Nuclear polarisability shift of S levels: the static 1/r⁴ potential and the H–D isotope shift

The electron of a hydrogen-like atom polarises the nucleus, and the induced dipole lowers the S levels. Averaging the static polarisation potential over an S state gives a WRONG value for this shift. Section 2 is that wrong attempt, and its equations carry the letter W. The correct result is equation (15).

1. Conventions and premises

We use ħ = c = 1 and Gaussian units, so that e² = α and a polarisability is a volume. The electron mass is m = 0.511 MeV, and 1/m = 386 fm. A negative shift lowers a level.

P1. The nucleus is infinitely heavy and has charge Ze, with Zα ≪ 1. We work to leading order in Zα. The binding then enters through the Schrödinger density of the nS state at the nucleus,

   |ψ(0)|² = (Zαm)³/(πn³).   (1)

In the two-photon exchange the electron is taken at rest before and after, and free in between.

P2. The nucleus couples to the field as a point dipole, through −d·ℰ, where d is its electric dipole operator and ℰ the electric field at its centre. This is the unretarded dipole approximation: other multipoles, magnetic couplings and form factors are left out. The ground state |0⟩ has no mean dipole moment, and we average over its orientation.

P3. The excitation energies E_N of the nuclear states |N⟩ reached by d satisfy E_N ≫ m.

The static polarisability α_E is a sum of contributions α_N from these states:

   α_E = Σ_N α_N,   α_N = 2|⟨N|d|0⟩|²/(3E_N).   (2)

The numbers on this page belong to a model of the H–D pair with Z = 1. The heavy nucleus, labelled D, has one excited level at an assumed energy E = 5 MeV, an assumed polarisability α_E = 0.6 fm³ and an assumed radius R = 2 fm. The light nucleus, labelled H, is assumed to be unpolarisable. All shifts quoted are results for this model.

Let δν be the polarisability contribution to ν_D − ν_H, the isotope shift of the 1S–2S frequency. With Planck's constant h restored, a level shift ΔE of D that scales as 1/n³ gives

   δν = [ΔE(2S) − ΔE(1S)]/h = −(7/8) ΔE(1S)/h.   (3)

2. The attempt (WRONG: do not use its result)

The attempt starts from a comparison of time scales. The orbital frequency of the electron is of order α²m, which is 5.4 × 10⁻⁶ times the nuclear excitation energy. It concludes that the nucleus follows the electron adiabatically, so that the electron can be held fixed while the nucleus is polarised.

An electron at distance r produces at the nucleus a field of magnitude

   ℰ = e/r².   (W1)

Second-order perturbation theory in −d·ℰ lowers the nuclear energy by α_E ℰ²/2. The attempt takes this energy as a potential acting on the electron at every distance outside the nucleus:

   V(r) = −α α_E/(2r⁴).   (W2)

The level shift is then the expectation value of V. The integral diverges at r = 0, so the attempt stops it at the nuclear radius:

   ΔE_wrong = −(α α_E/2) ∫ from R to ∞ of 4πr² |ψ(r)|² dr/r⁴.   (W3)

R is much smaller than the Bohr radius, and the leading term for small R follows on replacing ψ(r) by ψ(0). The remaining integral of 1/r² equals 1/R, so

   ΔE_wrong = −2π α α_E |ψ(0)|²/R.   (W4)

For the model, (W4) gives a 1S shift of −1.41 MHz, and (3) turns this into δν = 1.23 MHz. Both values are WRONG.

3. The symptom

Equation (W4) has the dimension of an energy, is negative, is linear in α_E and scales as 1/n³. The correct result shares all four properties, so these checks do not expose the slip. Moving the cutoff does. At fixed α_E and E one finds:

   cutoff at 1.0 fm:  δν = 2.47 MHz
   cutoff at 2.0 fm:  δν = 1.23 MHz
   cutoff at 4.0 fm:  δν = 0.617 MHz

The answer is inversely proportional to a length that was introduced to stop a divergence. For the point dipole of P2, which is the system we set out to treat, it is infinite. The divergence belongs to S states: for orbital angular momentum l the integrand of (W3) behaves as r^(2l−2) near the origin, which is integrable for l ≥ 1.

The next step is to find where the integral is accumulated and to test the premises there. The integral of 1/r² from R to 2R is 1/(2R), so half of (W4) comes from the shell R < r < 2R. Structure on that scale involves electron momenta of order 1/R = 98.7 MeV, or 193 times m. Such an electron is relativistic and crosses the shell in a time of order R. The response time of the nucleus, 1/E, is 19.7 times longer.

The attempt assumed a slow electron and a fast nucleus, and it draws its answer from a region where the electron is the faster of the two. The comparison with the orbital frequency described the electron at the Bohr radius, which is not where the integral is accumulated.

4. The faulty line

The faulty line is (W2), used as a potential at all r > R. Line (W1) is Coulomb's law for a charge at rest, and (W3) and (W4) follow from (W2) once the cutoff is chosen.

To see what (W2) leaves out, write the second-order shift in momentum space. The electron starts at rest, receives momentum q while the nucleus is excited to |N⟩, and gives the momentum back. The Coulomb interaction of the electron with the dipole has a Fourier transform of modulus 4πe|q·d|/q². By (2), its squared matrix element, averaged over directions, is (4π)² α α_N E_N/(2q²). Divide by the energy denominator and integrate with d³q/(2π)³ = q² dq/(2π²). The shift from the exchange of two Coulomb photons is then

   ΔE_C = −4α |ψ(0)|² Σ_N α_N ∫ from 0 to ∞ of g(q) dq,   (4)

where g(q) is E_N times the sum, over the intermediate electron states, of weight divided by energy denominator. From here on we write E for E_N when one level is considered.

Holding the electron fixed means that the denominator is E and the total weight is 1. Thus (W2) is the statement g(q) = 1 at every q. The integral in (4) then diverges linearly, and an upper limit q = π/(2R) reproduces (W4).

For a Dirac electron, put ε = √(q² + m²). There are two contributions.

(a) The electron scatters into a positive-energy state of momentum q. The denominator is E + ε − m, which includes the recoil energy of the electron. The weight is the squared projection of the rest spinor on the positive-energy states, (ε + m)/(2ε).

(b) The fluctuating dipole creates a virtual pair, with the electron at rest and a positron of momentum q. The denominator is E + ε + m and the weight is (ε − m)/(2ε). This process lowers the energy of the bare nucleus. In the atom the Pauli principle blocks it for the occupied state, so it enters the level shift with the sign opposite to (a).

Together they give

   g(q) = [E/(2ε)] [ (ε + m)/(E + ε − m) − (ε − m)/(E + ε + m) ],   (5)

or, over a common denominator,

   g(q) = mE(E + 2ε) / { ε [(E + ε)² − m²] }.   (6)

For E ≫ m this function has three regimes:

   q ≪ m:  g ≈ 1
   m ≪ q ≪ E:  g ≈ m/q
   q ≫ E:  g ≈ 2mE/q²

The static value holds in the first regime, which corresponds to distances r ≫ 1/m. In the model, g is already 0.701 at q = m. It falls to 0.0763 at q = E and to 4.9 × 10⁻⁴ at q = 1/R, where the attempt still uses 1.

The limit E → ∞ of (6) is m/ε. The static value therefore fails at q of order m even for a nucleus that responds instantly, because the pair term cancels a growing part of the scattering term. The finite response time takes over at q of order E and makes the integral converge without a cutoff. The range between m and E contributes about m ln(E/m), and this takes the place of π/(2R).

The momentum q is varied in the figure, which compares g(q) from (6) at E = 5 MeV with its limit m/ε and with the static value 1, on logarithmic axes. The full function leaves the static value at q of order m and bends away below m/ε at q of order E. At q = 1/R = 98.7 MeV, the scale from which the attempt draws its answer, it lies more than three orders of magnitude below the static value.

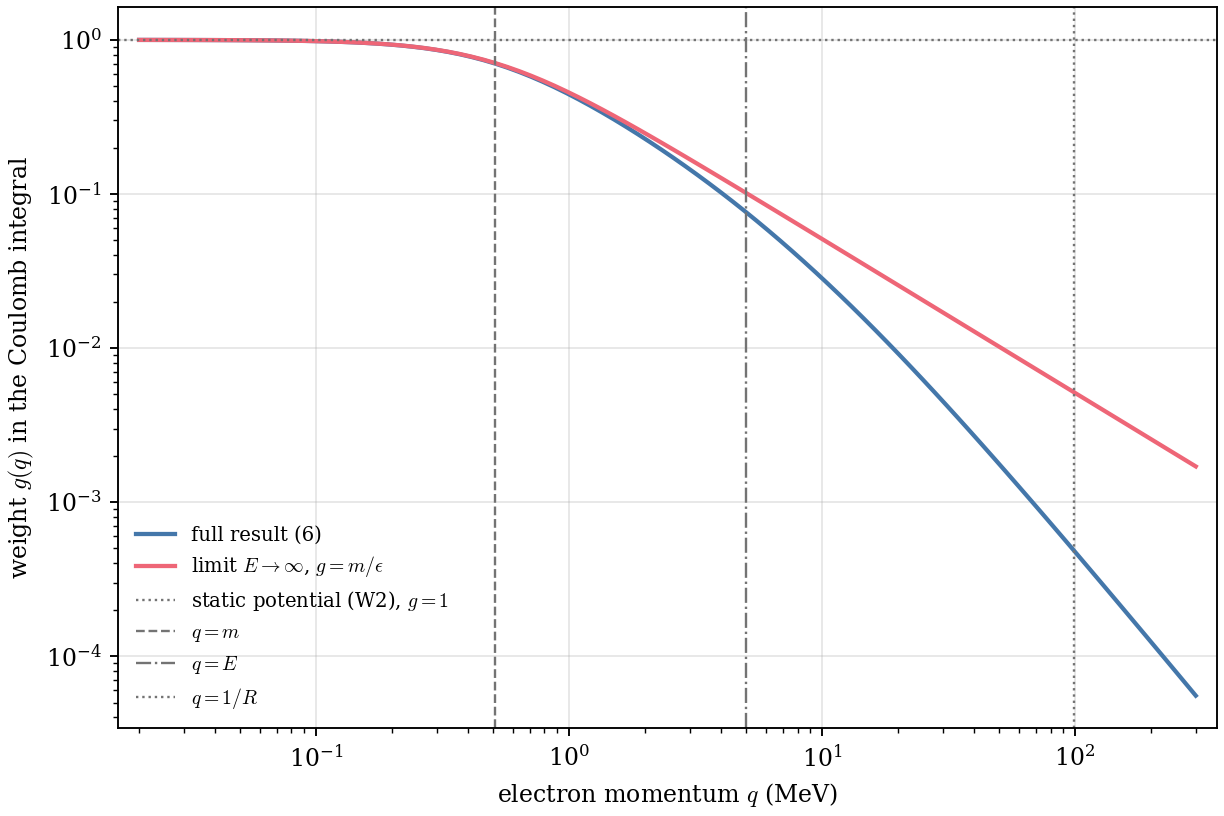

Line (W2) has a further omission. A fluctuating dipole is also a current, so it exchanges transverse photons with the electron. The mended derivation includes them.

5. The mended derivation

We compute the forward two-photon exchange amplitude under P1 and P2, and use P3 in step 5.

Step 1. Response of the electron.

Take the metric η = diag(1, −1, −1, −1), the electron momentum p = (m, 0) and the photon momentum k = (ω, q), so that k² = ω² − q². We write k⁴ for (k²)². In a potential A_μ exp(−ik·x) plus its complex conjugate, the spin-averaged forward amplitude of second order, normalised as an energy shift, is α L^μν A_μ A_ν*. The direct and crossed diagrams give

   L^μν = Tr[(γ·p + m) γ^μ (γ·p + γ·k + m) γ^ν] / [4m(k² + 2p·k)] + (k → −k).

Taking the trace and adding the two terms,

   L^μν = (4/m) [k² p^μ p^ν − (p·k)(p^μ k^ν + k^μ p^ν) + (p·k)² η^μν]/K,   (7)

with K = k⁴ − 4m²ω². In Coulomb gauge the potentials are a scalar φ and a transverse vector A. The mixed components of (7) point along q and drop out, which leaves

   α L^μν A_μ A_ν* = −(4mα/K) (q²|φ|² + ω²|A|²).   (8)

Two limits fix the sign and normalisation. At ω = 0 the first term is −4mα|φ|²/q², the Schrödinger second-order shift from two states of momenta ±q and energy q²/(2m). At q = 0 and ω ≪ m the second term is +α|A|²/m, the time average of the diamagnetic energy of a charge in that wave.

Step 2. Fields of the nucleus.

A point dipole oscillating at frequency ω has charge density −iq·d and current density −iωd in momentum space. Maxwell's equations give

   φ = −4πi q·d/q²,   A = −4πiω d_T/(q² − ω²),   (9)

where d_T is the part of d transverse to q. In the two-photon amplitude the product of the two dipole operators is their time-ordered ground-state correlation function. Inserting the states |N⟩ gives

   ∫ dt exp(iωt) ⟨0|T d_i(t) d_j(0)|0⟩ = −i δ_ij α_E(ω),
   α_E(ω) = Σ_N α_N E_N²/(E_N² − ω² − i0).   (10)

Hence |φ|² in (8) is replaced by −iα_E(ω)(4π)²/q². Likewise |A|² is replaced by −iα_E(ω) × 2(4π)²ω²/k⁴, where the factor 2 counts the transverse directions.

Step 3. The loop integral.

Integrate (8) over d⁴k/(2π)⁴ with a factor 1/2, because (8) already contains both k and −k. Multiplying by the electron density at the nucleus gives

   ΔE = −32π² mα |ψ(0)|² ∫ [d⁴k/(2π)⁴] [−iα_E(ω)] (1 + 2ω⁴/k⁴)/K.

With the Feynman prescription, the poles at positive ω lie below the real axis and those at negative ω above it. The contour can therefore be rotated to ω = iξ. With Q² = ξ² + q²,

   ΔE = −mα |ψ(0)|² (2/π²) ∫ dξ d³q α_E(iξ) (1 + 2ξ⁴/Q⁴)/(Q⁴ + 4m²ξ²).   (11)

The 1 in the numerator comes from Coulomb photons and the term 2ξ⁴/Q⁴ from transverse photons. The integrand is positive, so the level is lowered.

The Coulomb term can be checked against section 4. Its denominator factorises as [ξ² + (ε − m)²][ξ² + (ε + m)²], and integration over ξ by residues returns (4) with the function g of (6). The covariant and the time-ordered calculations agree, including the sign of the pair term.

Step 4. Reduction to one integral.

Put ξ = Q cos θ, q = Q sin θ and u = cos θ, so that dξ d³q = 4πQ³ sin²θ dQ dθ. Then (11) becomes

   ΔE = −mα |ψ(0)|² Σ_N α_N F(E_N),   (12)

   F(E) = (8/π) ∫ from 0 to π of dθ sin²θ (1 + 2u⁴) G(u),

   G(u) = ∫ from 0 to ∞ of E² Q dQ / [(E² + Q²u²)(Q² + 4m²u²)].

Partial fractions in Q² give G = ln(x²/u⁴)/[2(1 − u⁴/x²)], with x = E/(2m). Therefore

   F(E) = (4/π) ∫ from 0 to π of dθ sin²θ (1 + 2u⁴) ln(x²/u⁴)/(1 − u⁴/x²).   (13)

The logarithmic singularity at u = 0 is integrable. The shift of a point dipole is thus finite, and no nuclear radius appears.

Step 5. Large excitation energy.

Under P3, x ≫ 1 and we replace the denominator 1 − u⁴/x² by 1. Call the result F_∞. For x > 1 the integrand is positive and this denominator lies between 1 − 1/x² and 1, so

   F_∞ < F < F_∞/(1 − 4m²/E²).

The angular integrals in F_∞ follow from Euler's beta integral,

   J(s) = ∫ from 0 to π of sin²θ |cos θ|^s dθ = Γ(3/2) Γ((s + 1)/2)/Γ(s/2 + 2),

whose derivative J′(s) supplies the factor ln|u|. The values needed are

   J(0) = π/2,   J′(0) = −(π/4)(1 + 2 ln 2),
   J(4) = π/16,   J′(4) = (π/32)(5/6 − 2 ln 2).

Since ln(x²/u⁴) = 2 ln x − 4 ln|u| and 4x = 2E/m, the Coulomb and transverse parts are

   F_C = (4/π)[2J(0) ln x − 4J′(0)] = 4 ln(2E/m) + 4,
   F_T = (8/π)[2J(4) ln x − 4J′(4)] = ln(2E/m) − 5/6.

Their sum is

   F_∞ = 19/6 + 5 ln(2E/m).   (14)

Step 6. Sum over nuclear levels.

Define the logarithmic mean excitation energy Ē by

   ln(Ē/m) = Σ_N (α_N/α_E) ln(E_N/m).

Since (14) is linear in ln E, the sum in (12) gives the CORRECT result under P1 to P3:

   ΔE = −mα |ψ(0)|² α_E [19/6 + 5 ln(2Ē/m)].   (15)

In ordinary units the leading factor m is mc², the argument of the logarithm is 2Ē/(mc²), and the product |ψ(0)|²α_E is a pure number.

6. Size of the error in the H–D model

With one excited level, Ē = E. The prefactor mα|ψ(0)|²α_E for 1S corresponds to 1.16 kHz. The bracket in (15) is F_∞ = 18.04, made up of 15.90 from Coulomb photons and 2.14 from transverse photons. Numerical integration of (13) gives F = 18.12, which is 0.45 % larger. The mended values below use (15).

   1S shift:  wrong -1410 kHz,  mended -21.0 kHz
   2S shift:  wrong -176 kHz,  mended -2.62 kHz
   δν:  wrong 1234 kHz,  mended 18.3 kHz

The polarisability lowers 1S more than 2S, so it raises the 1S–2S frequency of D and increases the isotope shift. The attempt overstates this increase by 1.22 MHz. The ratio of (W4) to (15) is

   ΔE_wrong/ΔE = 2π/(mR F_∞) = 67.3,   (16)

independent of n, Z and α_E. The attempt has put the momentum 1/R where the electron mass belongs. In the mended Coulomb integral (4), all momenta above 1/R together supply 2.5 % of the total.

Moving the cutoff out to 1/E = 39.5 fm, where the crossing time equals the nuclear response time, does not repair the attempt. The result is still too large by a factor of 3.4, because it keeps g = 1 in the range between m and E, where g is about m/q. To reproduce (15), the cutoff in (W4) would have to be 2π/(mF_∞) = 135 fm. That length is fixed by m and Ē and does not involve the size of the nucleus.

The error carries over to a charge radius extracted from the isotope shift. To leading order, a nucleus of mean square charge radius ⟨r²⟩ shifts an S level by +(2π/3)Zα|ψ(0)|²⟨r²⟩. This has the same 1/n³ dependence as (W4) and (15), so at this order a comparison of different S levels cannot separate the two effects. Suppose that ⟨r²⟩_D − ⟨r²⟩_H is found from a given isotope shift by subtracting all other contributions. A polarisability shift that is too negative must then be balanced by a finite-size shift that is too positive. For Z = 1 the extracted difference comes out too large by

   δ⟨r²⟩ = [3α_E/(2π)] (2π/R − mF_∞) = 0.887 fm²,

whereas the whole of the correct polarisability correction to that difference is 3α_E mF_∞/(2π) = 0.0134 fm² in the model.